Question

How does the spin susceptibility fix the local-field factor G₋ at small q? I want to estimate the enhancement of the Knight shift in a metal like sodium. Exchange seems to give the same answer for G₋ and G₊, so what separates them? And can I use a high-density expansion for such a metal?

Answer

1. Scales

Take electrons of mass m and density n in a rigid neutralising background, paramagnetic and at T = 0. Use SI units and g = 2, with a weak field coupled to the spins alone. Define

k_F = (3π²n)^(1/3), E_F = ħ²k_F²/(2m), N₀ = mk_F/(π²ħ²),
v = e²/(ε₀q²), q_TF² = e²N₀/ε₀, χ_P = μ₀μ_B²N₀.

Here N₀ is the density of states for both spins and χ_P the Pauli susceptibility. Let a₀ be the Bohr radius, E_h the Hartree energy, and r_s a₀ the radius of a sphere holding one electron. From n, m, ħ and e²/ε₀ one can form one independent pure number:

x = q_TF²/(4k_F²) = 1/(πk_F a₀) = 0.166 r_s.

A static local-field factor is dimensionless, so it is a function of x and Q = q/k_F.

2. The small-q limit

Define −vG_σσ′ as the second functional derivative of the exchange-correlation energy with respect to the spin densities, and set G± = (G↑↑ ± G↑↓)/2. A modulation of n↑ − n↓ at fixed n costs no Hartree energy. Its stiffness is 1/(N₀L) − vG₋, with the Lindhard function

L = 1/2 + [(4 − Q²)/(8Q)] ln|(2 + Q)/(2 − Q)|.

Balancing this against the Zeeman energy gives

χ_s(q)/χ_P = L/(1 − vG₋N₀L), where vN₀ = 4x/Q². (1)

Assume the kernel is continuous at q = 0. Then −vG_σσ′ → ∂²(nε_xc)/∂n_σ∂n_σ′, with ε_xc the energy per electron. In terms of ζ = (n↑ − n↓)/n, at ζ = 0,

−vG₋ → (1/n) ∂²ε_xc/∂ζ², −vG₊ → ∂²(nε_xc)/∂n².

Since v ∝ 1/q², both factors behave as G± → γ±Q², with

γ₋ = −(3π²x/4E_h) ∂²ε_xc/∂ζ²,
γ₊ = −(3π²x/4E_h) n ∂²(nε_xc)/∂n². (2)

Write S = χ_s/χ_P for the uniform enhancement. Putting L = 1 in (1) gives the relation you asked for:

G₋ → (1 − χ_P/χ_s) q²/q_TF², or A ≡ 1 − 1/S = 4xγ₋. (3)

3. Exchange

The exchange energy is

ε_x = −(3E_h/8π²x) [(1 + ζ)^(4/3) + (1 − ζ)^(4/3)].

Both derivatives in (2) equal (4/9)ε_x, so G± → Q²/4. They coincide because exchange does not couple opposite spins, making G↑↓ = 0. Equation (3) then gives S = 1/(1 − x), which diverges at r_s = 6.03.

4. A model for correlation

Take the ring sum

ε_c = (ħ/2πn) ∫d³q/(2π)³ ∫₀^∞ dω [ln(1 + vΠ) − vΠ],

where Π is the ideal-gas response at imaginary frequency iω. The model uses the long-wavelength form of Π up to a cutoff q² = 4κk_F², independent of ζ. With u = mω/(ħk_F q) and p± = (1 ± ζ)^(1/3), that form is

Π = N₀R_ζ, R_ζ = (1/2) Σ± [p± − u arctan(p±/u)].

Substituting s = Q²/4, with all u integrals running from 0 to ∞,

ε_c = (6E_h/π³x²) ∫du ∫₀^κ ds [s ln(1 + xR_ζ/s) − xR_ζ]. (4)

At ζ = 0, R_ζ equals R = 1 − u arctan(1/u). Its first ζ derivative vanishes and its second is −2w/9, where w = 1/(1 + u²)². The integrals needed are

∫w du = π/4, ∫wR du = π/8, ∫R² du = π(1 − ln 2)/3.

Differentiate (4) twice, integrate over s and add exchange. With z = xR,

γ₋ = 1/4 − (1/π) ∫ w z ln(1 + κ/z) du. (5)

The integrand is positive, so correlation lowers G₋ at every density in this model. As x → ∞, γ₋ → (1 − κ)/4. From here on the cutoff is assumed to be κ = 1, the value at which correlation cancels exchange in that limit. Then

γ₋ = (1/π) ∫ w φ(z) du,
φ(z) = 1 − z ln(1 + 1/z) = ∫₀¹ s ds/(s + z). (6)

5. Small and large coupling

For x ≪ 1, use ln(1 + 1/z) ≈ −ln z:

γ₋ ≈ 1/4 − (x/8)[ln(1/x) + C],
1/S ≈ 1 − x + (x²/2)[ln(1/x) + C], (7)

with C = −(8/π)∫wR ln R du = 0.532. Another cutoff would add ln κ to C and leave the coefficient of the logarithm unchanged.

For G₊, the integrand of (4) is approximately −x²R²/(2s) when s ≫ x. Hence ε_c ≈ E_h[(1 − ln 2)/π²] ln x + constant. Since x ∝ n^(−1/3), equation (2) gives

γ₊ ≈ 1/4 + (1 − ln 2)x/4.

At high density, correlation thus raises G₊ by a term of order x and lowers G₋ by one of order x ln(1/x).

For x ≫ 1, φ ≈ 1/(2z) gives γ₋ ≈ J/(2πx), where J = ∫(w/R) du = 3.48. The remainder comes from u of order √x, where R ≈ 1/(3u²). Setting u = y√(x/3) turns it into

(1/π)(3/x)^(3/2) ∫₀^∞ [φ(1/y²) − y²/2] dy/y⁴ = −(1/5)(3/x)^(3/2).

Therefore

A ≈ (2/π)J − (12√3/5)/√x.

By (6), φ falls with z while zφ rises, so γ₋ falls and A rises monotonically with x. Define the crossover as the point where correlation cancels half the exchange, γ₋ = 1/8. It lies at x = 0.954, or r_s = 5.75. Because (2/π)J = 2.22 exceeds 1, A passes through 1 once. The model's S diverges there, at r_s = 27.1.

6. Wave number and temperature

Equation (3) fixes the Q² term of G₋. To go further, add the premise that vG₋ keeps its value at q = 0, T = 0. The enhancement over the ideal gas is then η = 1/(1 − AL).

For temperature dependence at q = 0, L becomes (∂n/∂μ)/N₀ of the ideal gas, a function of t = k_BT/E_F. Expanding the Lindhard function, and using the Sommerfeld expansion and Curie's law, gives

Q ≪ 1: L ≈ 1 − Q²/12, η ≈ S[1 − (S − 1)Q²/12]
Q ≫ 2: L ≈ 4/(3Q²), η ≈ 1 + (4/3)(A/Q²)
t ≪ 1: L ≈ 1 − π²t²/12, η ≈ S[1 − (S − 1)π²t²/12]
t ≫ 1: L ≈ 2/(3t), η ≈ 1 + (2/3)(A/t)

The small-Q and small-t forms of η also require (S − 1)(1 − L) ≪ 1. The excess η − 1 is halved at L = S/(S + 1). For S ≫ 1 this crossover moves down to Q ≈ √(12/S), or t ≈ √(12/S)/π.

7. Numbers for the Knight shift

Contact hyperfine coupling gives a shift K = (2/3)ξχ_s, where ξ is the spin density at the nucleus divided by its mean. If ξ is taken to be independent of the interaction, K is enhanced by the factor S.

Represent sodium by a model metal with the free-electron mass and an assumed r_s = 4; the results are the model's. It has k_F = 9.07 nm⁻¹, E_F = 3.13 eV, χ_P = 8.13 × 10⁻⁶ and x = 0.663.

Exchange alone: γ₋ = 1/4, S = 2.97
High-density form (7): γ₋ = 0.172, S = 1.84
Full integral (6): γ₋ = 0.143, S = 1.61

The metal lies below the coupling crossover, but within a factor of two of it, and both approximations overestimate the S given by (6). Its excess enhancement is halved at Q = 1.87, or at t = 0.790.

Thermal expansion changes x in proportion to length. Differentiating (6) gives d ln S/d ln x = 0.404. With sodium's compiled room-temperature linear expansion coefficient, 71 ppm/K (listed by Wikipedia), the model's enhancement grows by 29 ppm/K. The t² term lowers it by 0.23 ppm/K at 300 K, so expansion dominates.

For a system in the high-density regime, take a model single-valley doped semiconductor with assumed mass ratio 0.07, relative permittivity 13 and density 10¹⁹ cm⁻³. Multiplying a₀ by the permittivity over the mass ratio gives x = 0.0486. Equation (6) yields γ₋ = 0.228 and S = 1.05, and (7) reproduces this γ₋ to within one percent.

Correlation pulls γ₊ and γ₋ apart from their common exchange value 1/4, and the high-density form (7) follows the full integral (6) for the semiconductor but lies well above it for the model metal. The figure shows the coefficients against r_s at κ = 1, with the semiconductor placed at r_s = 0.293 in units of its own Bohr radius. Only the high-density form of γ₊ is drawn, so that curve should be trusted only at small r_s.

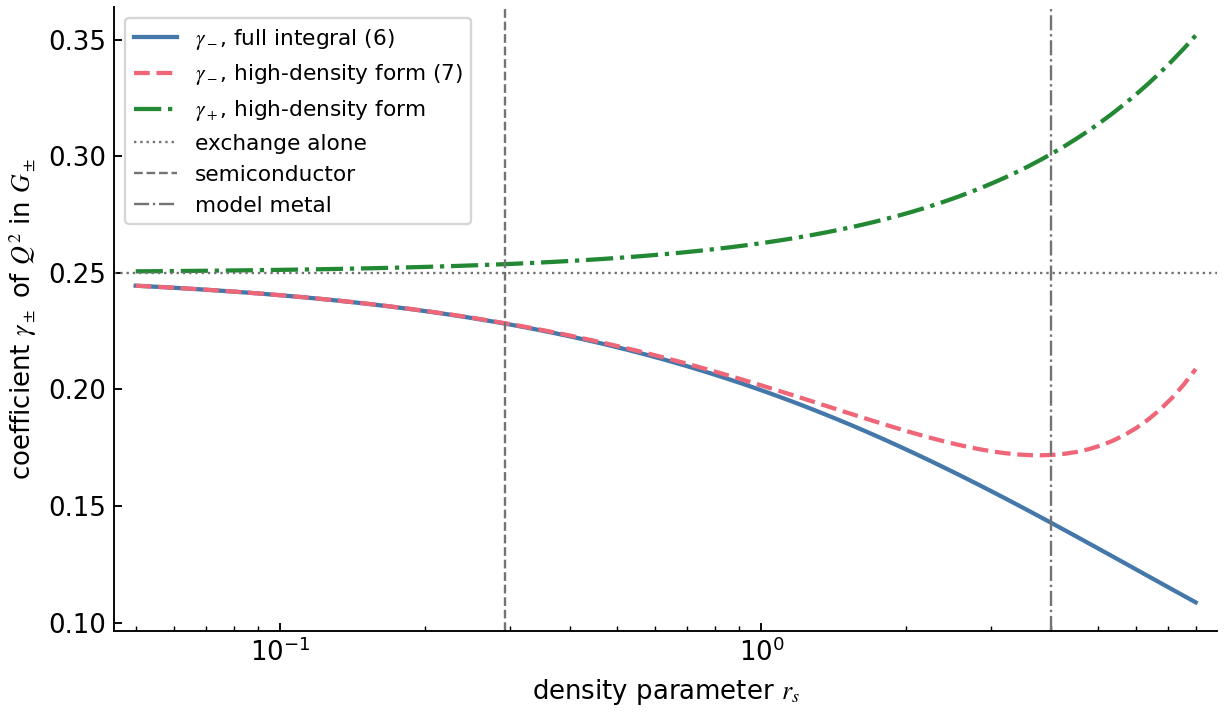

